# Ion–molecule capture: a lost factor of 1/2

Consider C⁺ meeting O₂ in a process plasma. Model the ion as a point charge $e$ and the molecule as an isotropic, linearly polarizable point with polarizability volume $\alpha$ and no permanent multipoles. Motion is classical, with reduced mass $\mu$, initial relative speed $v$, energy $E=\mu v^2/2$ and impact parameter $b$. Capture means that the separation $r$ reaches zero. Formulas use Gaussian units; for SI, replace $e^2$ by $e^2/(4\pi\varepsilon_0)$.

## The wrong attempt

**This attempt is wrong, and so is its answer.**

1. The ion's field $F=e/r^2$ induces a dipole $p=\alpha F$.
2. The interaction energy is $V=-pF=-C_4/r^4$, with $C_4=\alpha e^2$.
3. The effective potential $Eb^2/r^2-C_4/r^4$ has a barrier of height $E^2b^4/(4C_4)$. Capture requires $E$ to exceed it, giving the cross section $\sigma=2\pi\sqrt{C_4/E}$.
4. The rate coefficient is $k=\sigma v=2\pi\sqrt{2C_4/\mu}$, so

$$k_{\text{wrong}}=2\pi e\sqrt{2\alpha/\mu}\qquad\text{(wrong)}.$$

## The symptom

The dimensions are right, so check the force. By Coulomb's law, the dipole produces an axial field $2p/r^3$ at the ion, giving the attractive radial force

$$f=-\frac{2ep}{r^3}=-\frac{2\alpha e^2}{r^5}.$$

Line 2 instead gives $-dV/dr=-4\alpha e^2/r^5$, twice as much.

## The faulty line

Line 2 uses the energy of a permanent dipole. Inducing the dipole also costs the work $\int_0^p(p'/\alpha)\,dp'=p^2/(2\alpha)$. Therefore

$$V=\frac{p^2}{2\alpha}-pF=-\frac{\alpha e^2}{2r^4},\qquad C_4=\frac{\alpha e^2}{2}.$$

Now $-dV/dr=f$, as required.

## The mended derivation

Take any attraction $V=-C/r^s$ with $C>0$ and $s>2$. Conservation of angular momentum gives

$$V_{\text{eff}}=\frac{Eb^2}{r^2}-\frac{C}{r^s}.$$

At the barrier top $r_*$, the derivative vanishes, so $Eb^2/r_*^2=sC/(2r_*^s)$ and the height is $(s-2)C/(2r_*^s)$. Setting this height equal to $E$ fixes the critical impact parameter $b_c$:

$$r_*^s=\frac{(s-2)C}{2E},\qquad b_c^2=\frac{s}{s-2}\,r_*^2.$$

Trajectories with $b<b_c$ are captured, so

$$\sigma(E)=\pi b_c^2=\frac{\pi s}{s-2}\left[\frac{(s-2)C}{2E}\right]^{2/s}.$$

Averaging $\sigma v$ over a Maxwell distribution at temperature $T$, with $x=E/(k_BT)$ and $\bar v=\sqrt{8k_BT/(\pi\mu)}$, gives

$$k(T)=\bar v\int_0^\infty\sigma(xk_BT)\,x\exp(-x)\,dx=\bar v\,\sigma(k_BT)\,\Gamma\!\left(2-\frac2s\right)\propto T^{1/2-2/s}.$$

For $s=6$ this yields the Gorin result, $\sigma=(3\pi/2)(2C_6/E)^{1/3}$, with $k\propto T^{1/6}$. For $s=4$ and the mended $C_4$ it yields the Langevin result, whose rate coefficient is independent of temperature:

$$\boxed{\sigma=\pi e\sqrt{\frac{2\alpha}{E}},\qquad k=2\pi e\sqrt{\frac{\alpha}{\mu}}}$$

## The size of the error

Take masses of 12 amu for C⁺ and 32 amu for O₂, so $\mu$ = 8.73 amu. With an assumed $\alpha$ = 1.6 Å³, the results below belong to the model. In an ideal gas at $T$ = 300 K and pressure $P$ = 1 Pa, the density is $n=P/(k_BT)$ and an ion's mean time to capture is $\tau=1/(nk)$.

| Quantity | Wrong | Mended |
|---|---|---|
| $C_4$ (eV Å⁴) | 23.0 | 11.5 |
| $\sigma$ at 0.1 eV (Å²) | 95.4 | 67.4 |
| $k$ (cm³/s) | 1.42 × 10⁻⁹ | 1.00 × 10⁻⁹ |
| $\tau$ (µs) | 2.92 | 4.13 |

Both $\sigma$ and $k$ scale as $\sqrt{C_4}$, so the slip multiplies them by $\sqrt2$. They come out 41% too large and the capture time 29% too short, whatever the assumed polarizability.

The separation $r$ runs along the horizontal axis of the plot, which shows $V_{\text{eff}}$ for $E$ = 0.1 eV and $\alpha$ = 1.6 Å³. At the mended critical impact parameter $b_c$ = 4.63 Å, the mended barrier just reaches $E$, while the wrong one is only half as high and lets the pair through. The wrong barrier reaches $E$ only at $b=2^{1/4}b_c$ = 5.51 Å, which enlarges the cross section by the factor $\sqrt2$.

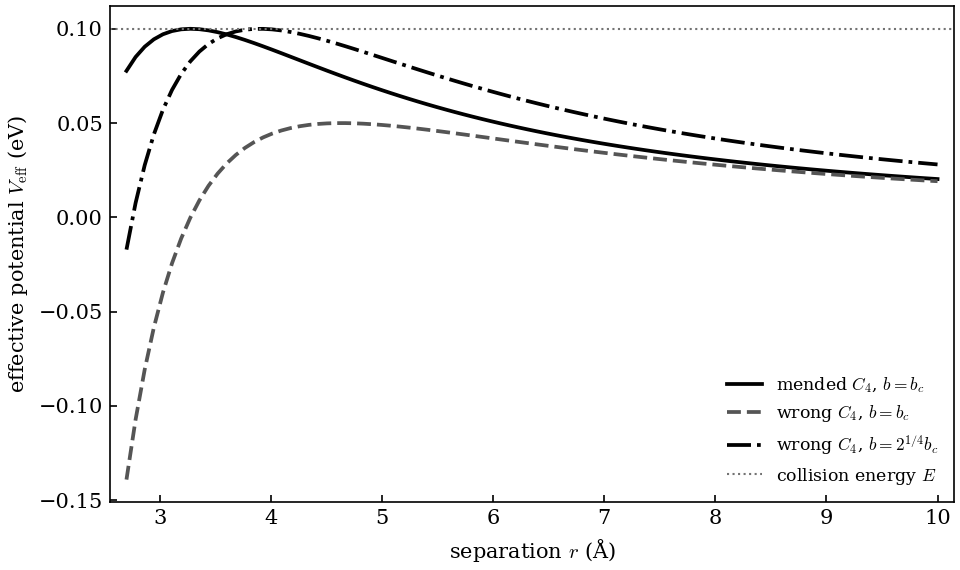

